# Failure probability of an in-DRAM majority vote

## 1. Premises and conventions

An odd number $N\ge 3$ of cells is connected to one bitline at the same time. The bitline voltage after charge sharing is compared with a reference, and the decision is read as the majority of the stored bits.

**Circuit**

- The supply is $V_{DD}$. A stored 1 is a cell node at $V_{DD}$, a stored 0 a cell node at $0$.
- The vote of cell $i$ is $b_i=+1$ for a stored 1 and $b_i=-1$ for a stored 0. The cell voltage is then $V_i=\tfrac12V_{DD}(1+b_i)$.
- The bitline, of capacitance $C_b$ to fixed potentials, is precharged to $V_{DD}/2$. The reference stays at $V_{DD}/2$.
- The far plates of all cell capacitors stay at one fixed voltage $V_p$.
- Capacitances are independent of voltage. Charge sharing runs to equilibrium before sensing, with no leakage and no charge injected by the word lines.

**Randomness**

- Cell capacitances are $C_i=C(1+s\,x_i)$, where $C$ is the mean and $s$ the relative standard deviation.
- The sense amplifier has an input offset $v=S_o z$ with standard deviation $S_o>0$. It decides 1 if $\Delta V+v>0$ and 0 if $\Delta V+v<0$, where $\Delta V$ is the bitline voltage minus $V_{DD}/2$.
- $x_1,\dots,x_N$ and $z$ are independent standard Gaussian variables. $C_b$ and $V_{DD}$ are not random.

**Notation.** The standard Gaussian density and upper tail are
$$\varphi(t)=\frac{e^{-t^2/2}}{\sqrt{2\pi}},\qquad Q(t)=\int_t^\infty\varphi(y)\,dy=\tfrac12\,\mathrm{erfc}\!\left(\frac{t}{\sqrt2}\right).$$
Three dimensionless parameters shorten the algebra:
$$\kappa=\frac{C_b}{C},\qquad \omega=\frac{2S_o}{V_{DD}},\qquad \rho=\omega(\kappa+N)=\frac{2S_o(C_b+NC)}{C\,V_{DD}}.$$

The probability sought is that of a wrong decision for a fixed stored pattern, taken over the population of capacitors and amplifiers.

## 2. Charge sharing

Charge on the connected node is conserved. With final bitline voltage $V$,
$$C_b\frac{V_{DD}}2+\sum_i C_i(V_i-V_p)=C_bV+\sum_iC_i(V-V_p).$$
The terms in $V_p$ are equal on both sides and cancel. Write $C_T=C_b+\sum_iC_i$ and insert $V_i=\tfrac12V_{DD}(1+b_i)$:
$$C_TV=\frac{V_{DD}}2\Big(C_b+\sum_iC_i\Big)+\frac{V_{DD}}2\sum_iC_ib_i .$$
The first bracket is $C_T$. Division by $C_T$ and subtraction of $V_{DD}/2$ give
$$\boxed{\;\Delta V=\frac{V_{DD}}2\,\frac{\sum_i b_iC_i}{C_T}\;}$$

For equal capacitors, $\Delta V$ has the sign of $\sum_ib_i$, so without offset the circuit computes the majority. Since $N$ is odd, $\sum_ib_i$ is odd and cannot vanish. The smallest possible margin is $|\sum_ib_i|=1$: this is the closest vote, with $(N+1)/2$ cells against $(N-1)/2$.

## 3. The failure condition

Take the closest vote with majority 1, so $\sum_ib_i=1$. Failure means $\Delta V+v<0$.

The opposite pattern needs no separate calculation. Changing all $b_i$ to $-b_i$ reverses $\Delta V$, and $v$ has the same distribution as $-v$. The two failure probabilities are therefore equal.

For $C_T>0$, multiplication by the positive factor $2C_T/(CV_{DD})$ preserves the inequality. Failure is then $W<0$ with
$$W=\frac{2C_T}{CV_{DD}}(\Delta V+v)=\sum_ib_i(1+s x_i)+\omega z\Big(\kappa+N+s\sum_ix_i\Big).$$
Using $\sum_ib_i=1$ and the definition of $\rho$,
$$W=1+s\sum_ib_ix_i+\rho z+\omega s\,z\sum_ix_i. \tag{1}$$

The four terms are:

1. the nominal margin of one vote;
2. the mismatch of the voting capacitors;
3. the offset, referred to one vote at mean total capacitance;
4. the product of the offset and the fluctuation of the total capacitance.

## 4. Total capacitance at its mean

Replace $C_T$ by its mean $C_b+NC$ in the denominator of $\Delta V$. The failure condition is then multiplied by $2(C_b+NC)/(CV_{DD})$, and the fourth term of (1) is absent:
$$W_0=1+s\sum_ib_ix_i+\rho z. \tag{2}$$

$W_0$ is a constant plus a linear combination of independent Gaussian variables, so it is Gaussian. Its mean is 1. Variances of independent terms add, and $b_i^2=1$:
$$D^2=\mathrm{Var}\,W_0=s^2\sum_ib_i^2+\rho^2=Ns^2+\rho^2 .$$

The signs of the votes cancel in the mean but not in the variance. All $N$ capacitors contribute noise, while the margin stays at one vote.

Write $W_0=1+Dy$ with $y$ standard Gaussian. Then $W_0<0$ means $y<-1/D$, and by the symmetry of $\varphi$ this has probability $Q(1/D)$:
$$\boxed{\;P=Q\!\left(\frac1{\sqrt{Ns^2+\left(\dfrac{2S_o(C_b+NC)}{C\,V_{DD}}\right)^{2}}}\right)\;}\tag{3}$$

This is the failure probability of a closest vote under the premises of section 1, with the total capacitance taken at its mean.

## 5. Keeping the fluctuation of the total capacitance

The replacement in section 4 can be checked, because (1) is linear in the $x_i$ once $z$ is fixed:
$$W=1+\rho z+s\sum_i(b_i+\omega z)\,x_i .$$
Given $z$, $W$ is Gaussian with mean $1+\rho z$ and variance
$$s^2\sum_i(b_i+\omega z)^2=s^2\Big(\sum_ib_i^2+2\omega z\sum_ib_i+N\omega^2z^2\Big)=s^2\left(N+2\omega z+N\omega^2z^2\right).$$
As a quadratic in $\omega z$, the last bracket has discriminant $4-4N^2<0$, so it is positive for every $z$. Averaging the conditional tail probability over $z$ gives
$$P_W=\Pr(W<0)=\int_{-\infty}^{\infty}\varphi(z)\;Q\!\left(\frac{1+\rho z}{s\sqrt{N+2\omega z+N\omega^2z^2}}\right)dz. \tag{4}$$

**Negative capacitances.** A Gaussian law gives each $C_i$ a non-positive value with probability $Q(1/s)$. If all $C_i>0$, then $C_T>0$ and the events $\Delta V+v<0$ and $W<0$ coincide. The probability that at least one $C_i\le0$ is at most $N\,Q(1/s)$, by the union bound. The probabilities of the two events thus differ by at most
$$N\,Q(1/s). \tag{5}$$

**Recovering (3).** Dropping the terms $2\omega z+N\omega^2z^2$ under the root of (4) leaves
$$\int_{-\infty}^\infty\varphi(z)\,Q\!\left(\frac{1+\rho z}{s\sqrt N}\right)dz .$$
This is the probability that $1+\rho z+s\sqrt N\,y<0$ for independent standard Gaussian $y,z$. It equals $Q(1/\sqrt{Ns^2+\rho^2})$, in agreement with (3).

## 6. Consequences

**Wider votes.** For a margin $m=|\sum_ib_i|$, the constant 1 in (2) becomes $m$, while the variance is unchanged because it contains $b_i^2$. Hence
$$P_m=Q(m/D),\qquad m=1,3,\dots,N.$$
$Q$ decreases, so the closest vote has the largest failure probability in this approximation.

For independent, equally likely stored bits, $k$ cells vote with the majority, where $k=(N+1)/2,\dots,N$. There are $2\binom Nk$ such patterns out of $2^N$, the factor 2 counting both majority values. The average failure probability is
$$\bar P=2^{1-N}\sum_{k=(N+1)/2}^{N}\binom Nk\,Q\!\left(\frac{2k-N}{D}\right). \tag{6}$$

**Supply voltage.** Mismatch scales the signal charge itself, so $Ns^2$ does not contain $V_{DD}$. The offset is a fixed voltage, so $\rho\propto1/V_{DD}$. The two variances are equal at
$$V_\times=\frac{2S_o(C_b+NC)}{C\,s\sqrt N}. \tag{7}$$
Below $V_\times$ the offset contributes more variance, above it the mismatch does. For $V_{DD}\to\infty$ at fixed other parameters, $\rho\to0$ and
$$P\to P_\infty=Q\!\left(\frac1{s\sqrt N}\right).$$
A higher supply cannot reduce $P$ below this floor.

For the local sensitivity, use $Q'(t)=-\varphi(t)$ and $dD^2/dV_{DD}=-2\rho^2/V_{DD}$. The second relation gives
$$\frac{d}{dV_{DD}}\frac1D=-\frac1{2D^3}\frac{dD^2}{dV_{DD}}=\frac{\rho^2}{D^3V_{DD}},$$
and therefore
$$-\frac{V_{DD}}{P}\frac{dP}{dV_{DD}}=\frac{\varphi(1/D)}{P}\,\frac{\rho^2}{D^3}. \tag{8}$$
To first order, this is the relative rise of $P$ per relative drop of $V_{DD}$.

**Number of rows.** Both $Ns^2$ and $\rho=\omega(\kappa+N)$ grow with $N$, so $P$ grows with $N$. Let a target $P_0<\tfrac12$ be set, and let $t_0$ solve $Q(t_0)=P_0$. Since $Q$ decreases, $P\le P_0$ requires $1/D\ge t_0$, or
$$Ns^2+\omega^2(\kappa+N)^2\le\frac1{t_0^2}.$$
Collecting powers of $N$,
$$\omega^2N^2+(s^2+2\omega^2\kappa)N+\omega^2\kappa^2-\frac1{t_0^2}\le0 .$$
If $\omega\kappa<1/t_0$, the constant term is negative and the quadratic has one positive root,
$$N_*=\frac{-(s^2+2\omega^2\kappa)+\sqrt{(s^2+2\omega^2\kappa)^2+4\omega^2\left(1/t_0^2-\omega^2\kappa^2\right)}}{2\omega^2}. \tag{9}$$
The admissible row counts are the odd $N\ge3$ with $N\le N_*$.

## 7. Numerical illustration: five rows

Consider a model array with $V_{DD}=$ 1.05 V and $N=5$. The assumed parameters are:

| Assumed parameter | Value |
|---|---|
| mean cell capacitance $C$ | 10 fF |
| bitline capacitance $C_b$ | 30 fF |
| relative capacitor spread $s$ | 0.1 |
| offset standard deviation $S_o$ | 5 mV |

All results below belong to this model.

**Signal.** With mean capacitors, the closest vote gives
$$|\Delta V|=\frac{V_{DD}}2\,\frac{C}{C_b+NC},$$
which is 65.6 mV.

**Noise in units of one vote.** The mismatch contributes $s\sqrt N=$ 0.224, and the offset contributes $\rho=$ 0.0762. Together $D=$ 0.236, so the margin is $1/D=$ 4.23 standard deviations.

**Failure probability.** Equation (3) gives
$P=$ 1.15 × 10⁻⁵.

**Check of the mean-capacitance step.** The integral (4) gives $P_W=$ 1.11 × 10⁻⁵, which is 3.9 percent below $P$. The bound (5) on the effect of non-positive capacitances is 3.8 × 10⁻²³, less than a millionth of $P_W$.

**Random data.** Equation (6) gives $\bar P=$ 7.20 × 10⁻⁶.

**Role of the supply.** The crossover (7) lies at $V_\times=$ 0.358 V, below the supply, so mismatch contributes the larger variance. The floor at high supply is $P_\infty=$ 3.87 × 10⁻⁶. The sensitivity (8) is 1.96: to first order, a supply drop of one percent raises $P$ by 1.96 percent.

Compared with the floor $P_\infty$ set by mismatch alone, the failure probability (3) is 202 times as large at the crossover $V_\times$ and approaches the floor as the supply rises. The plot shows both against $V_{DD}$ for the closest vote, with $N=$ 5 and the capacitances, spread and offset of the table held fixed. The curve falls steeply at low supply and flattens above the crossover, where raising the supply further gains less and less.

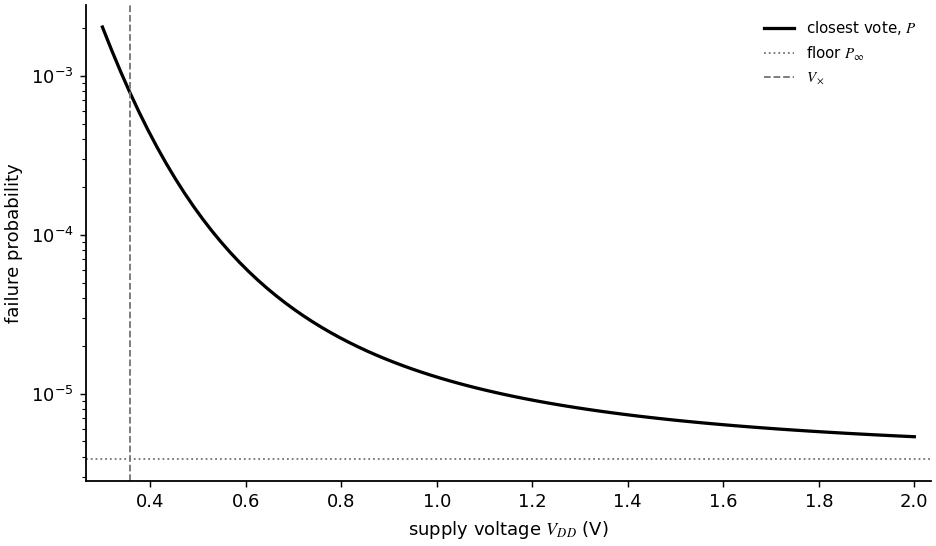

**Row limit.** For a target $P_0=$ 0.001, $t_0=$ 3.09 and (9) gives $N_*=$ 9.14. With the other parameters unchanged, the largest admissible odd number of rows is 9.